\section*{Copper--tin bonding: how much copper converts all the tin to Cu$_3$Sn?}

\subsection*{Problem}

Two wafers carry copper films capped with tin. They are joined tin to tin and heated until the reaction stops. The film thicknesses of stack 1 are as follows.

\begin{center}
\begin{tabular}{lcc}
 & Cu thickness ($\mu$m) & Sn thickness ($\mu$m) \\
\hline
Lower wafer & 4.0 & 1.0 \\
Upper wafer & 1.0 & 1.5 \\
\end{tabular}
\end{center}

Stack 2 has the same total tin thickness as stack 1, but a total copper thickness of 2.5 $\mu$m.

The atomic masses are $M_{\mathrm{Cu}}=63.55$ amu and $M_{\mathrm{Sn}}=118.71$ amu. The densities are assumed, round parameters of a model stack: $\rho_{\mathrm{Cu}}=8.9$ g/cm$^3$, $\rho_{\mathrm{Sn}}=7.3$ g/cm$^3$ and $\rho_{\mathrm{Cu_3Sn}}=8.9$ g/cm$^3$. All numerical results below belong to this model.

\begin{enumerate}
\item[(a)] Find the smallest ratio of total copper thickness to total tin thickness that lets all the tin become Cu$_3$Sn.
\item[(b)] Does stack 1 meet this condition, and how much copper is left?
\item[(c)] Every film may be thinner or thicker than planned by a relative error of at most $\delta$. How large may $\delta$ be if stack 1 is still to convert completely?
\item[(d)] By how much does stack 1 shrink along the film normal?
\item[(e)] Stack 2 ends as a mixture of Cu$_6$Sn$_5$ and Cu$_3$Sn, with no elemental copper or tin left. What fraction of its tin is in Cu$_3$Sn?
\end{enumerate}

\subsection*{Premises and conventions}

\begin{itemize}
\item All films are dense and flat and cover the same area, which stays constant. The products are dense too.
\item Atoms can cross the joint, but none enter or leave the metal stack.
\item The compounds have their stoichiometric compositions.
\item In stack 1, Cu$_3$Sn is the final compound, and it forms until copper or tin is used up.
\item $h_A$ and $h_B$ are total thicknesses before the reaction, summed over both wafers.
\item $V_A$ and $V_B$ are volumes per atom in the elemental films. $V_{\mathrm{Cu_3Sn}}$ is the volume per formula unit, which holds four atoms.
\end{itemize}

\subsection*{Solution}

\paragraph{(a) Smallest thickness ratio.}
Take a general compound $A_mB_n$, where $B$ is the low-melting metal. A film of thickness $h$ and atomic volume $V$ holds $h/V$ atoms per unit area. Let $\xi$ be the number of formula units formed per unit area. They contain $m\xi$ atoms of $A$ and $n\xi$ atoms of $B$, and neither number can exceed the supply:
\begin{equation}
m\xi \le \frac{h_A}{V_A},
\qquad
n\xi \le \frac{h_B}{V_B}.
\label{eq:supply}
\end{equation}
Complete conversion of $B$ means equality in the second relation, so $\xi=h_B/(nV_B)$. Inserting this in the first relation gives
\begin{equation}
\boxed{\;\frac{h_A}{h_B}\ \ge\ \frac{m}{n}\,\frac{V_A}{V_B}\;}
\label{eq:ratio}
\end{equation}
The condition is also sufficient under the premises: when it holds, $A$ cannot run out before $B$, and the reaction continues until $B$ is used up.

The atomic volumes follow from $V=M/\rho$:
\begin{equation}
V_{\mathrm{Cu}}=0.0119\ \mathrm{nm^3},
\qquad
V_{\mathrm{Sn}}=0.0270\ \mathrm{nm^3}.
\end{equation}
For Cu$_3$Sn, $m=3$ and $n=1$. The smallest ratio is therefore
\begin{equation}
r_{\min}=3\,\frac{V_{\mathrm{Cu}}}{V_{\mathrm{Sn}}}
=3\times\frac{0.0119\ \mathrm{nm^3}}{0.0270\ \mathrm{nm^3}}
=1.32.
\end{equation}
The atom ratio is 3, but the thickness ratio is smaller because a copper atom takes up less volume than a tin atom.

\paragraph{(b) Stack 1.}
The totals are $h_{\mathrm{Cu}}=5\ \mu$m and $h_{\mathrm{Sn}}=2.50\ \mu$m, so
\begin{equation}
r=\frac{h_{\mathrm{Cu}}}{h_{\mathrm{Sn}}}=2>r_{\min}.
\end{equation}
All the tin can become Cu$_3$Sn. The copper consumed, expressed as film thickness, is
\begin{equation}
h_{\mathrm{Cu,used}}=r_{\min}h_{\mathrm{Sn}}
=1.32\times 2.50\ \mu\mathrm{m}
=3.29\ \mu\mathrm{m},
\end{equation}
which leaves $h_{\mathrm{Cu,left}}=h_{\mathrm{Cu}}-h_{\mathrm{Cu,used}}=1.71\ \mu$m.

The upper wafer alone has a ratio of 0.667, which is below $r_{\min}$. Its tin converts completely because copper from the lower wafer can cross the joint. This is why the totals enter the condition.

\paragraph{(c) Thickness tolerance.}
The ratio is lowest when all the copper is thin by the factor $1-\delta$ and all the tin is thick by the factor $1+\delta$. The limiting error satisfies
\begin{equation}
r\,\frac{1-\delta}{1+\delta}=r_{\min}.
\end{equation}
Multiplying by $1+\delta$ and collecting the terms in $\delta$ gives
\begin{equation}
\delta_{\max}=\frac{r-r_{\min}}{r+r_{\min}}
=\frac{2-1.32}{2+1.32}
=0.206.
\end{equation}
Each film may thus deviate by up to 20.6\,\%.

\paragraph{(d) Shrinkage.}
The volume of one formula unit is
\begin{equation}
V_{\mathrm{Cu_3Sn}}
=\frac{3M_{\mathrm{Cu}}+M_{\mathrm{Sn}}}{\rho_{\mathrm{Cu_3Sn}}}
=0.0577\ \mathrm{nm^3}.
\end{equation}
Each tin atom yields one formula unit, so the compound layer has the thickness
\begin{equation}
h_{\mathrm{Cu_3Sn}}
=h_{\mathrm{Sn}}\frac{V_{\mathrm{Cu_3Sn}}}{V_{\mathrm{Sn}}}
=5.34\ \mu\mathrm{m}.
\end{equation}
It replaces all the tin and the consumed copper. The leftover copper keeps its volume and cancels from the change in total thickness:
\begin{equation}
\Delta h
=h_{\mathrm{Cu_3Sn}}-h_{\mathrm{Cu,used}}-h_{\mathrm{Sn}}
=\frac{h_{\mathrm{Sn}}}{V_{\mathrm{Sn}}}
\left(V_{\mathrm{Cu_3Sn}}-3V_{\mathrm{Cu}}-V_{\mathrm{Sn}}\right)
=-0.449\ \mu\mathrm{m}.
\end{equation}
The negative sign means that the stack becomes thinner. The decrease is 5.99\,\% of its initial metal thickness.

\paragraph{(e) Stack 2, short of copper.}
The thickness ratio is now 1, below $r_{\min}$, so the tin cannot all become Cu$_3$Sn. The number of copper atoms per tin atom is
\begin{equation}
q=\frac{h_{\mathrm{Cu}}}{h_{\mathrm{Sn}}}\,
\frac{V_{\mathrm{Sn}}}{V_{\mathrm{Cu}}}
=2.28.
\end{equation}
Let $f$ be the fraction of tin atoms in Cu$_3$Sn. Each of these is matched by 3 copper atoms, and each tin atom in Cu$_6$Sn$_5$ by $6/5$. The copper balance per tin atom is
\begin{equation}
q=3f+\frac{6}{5}(1-f)
\quad\Longrightarrow\quad
f=\frac{5q-6}{9}=0.599.
\end{equation}
The condition $0\le f\le 1$ requires $6/5\le q\le 3$, which stack 2 meets. Although no elemental tin is left, 40.1\,\% of the tin atoms are in Cu$_6$Sn$_5$. Absence of free tin therefore does not prove complete conversion to Cu$_3$Sn.

Stack 2 lies below $r_{\min}$ and stack 1 above it in the plot of the final fraction $f$ against the thickness ratio, drawn for the model densities $\rho_{\mathrm{Cu}}=8.9$ g/cm$^3$ and $\rho_{\mathrm{Sn}}=7.3$ g/cm$^3$. Below $r_{\min}$, where the tin is shared between the two compounds, $f$ rises linearly with the ratio. Above $r_{\min}$ it stays at 1, and additional copper is simply left over.

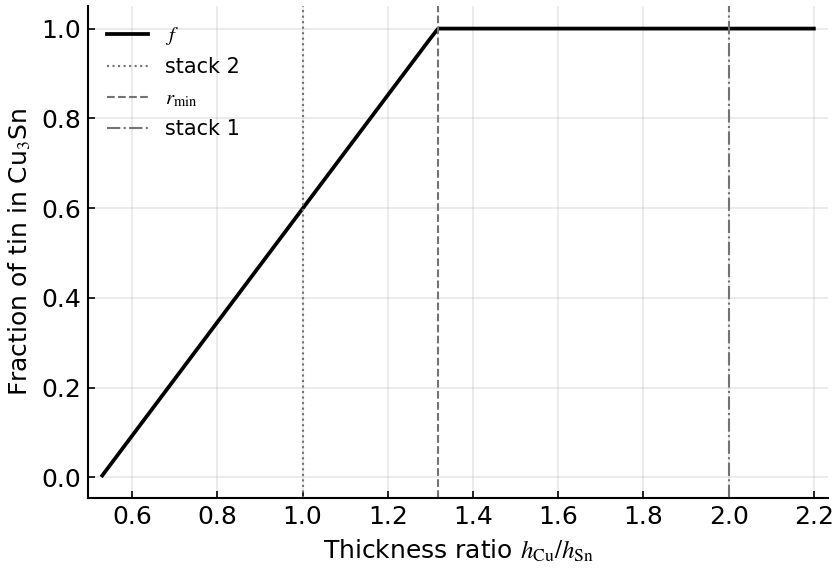

\subsection*{Check by mass}

The mass per unit area of a layer is $\rho h$. Before the reaction, stack 1 has
\begin{equation}
\rho_{\mathrm{Cu}}h_{\mathrm{Cu}}+\rho_{\mathrm{Sn}}h_{\mathrm{Sn}}
=6.275\ \mathrm{mg/cm^2}.
\end{equation}
After the reaction, the compound and the leftover copper give
\begin{equation}
\rho_{\mathrm{Cu_3Sn}}h_{\mathrm{Cu_3Sn}}
+\rho_{\mathrm{Cu}}h_{\mathrm{Cu,left}}
=6.275\ \mathrm{mg/cm^2}.
\end{equation}
The two values agree, as conservation of mass requires.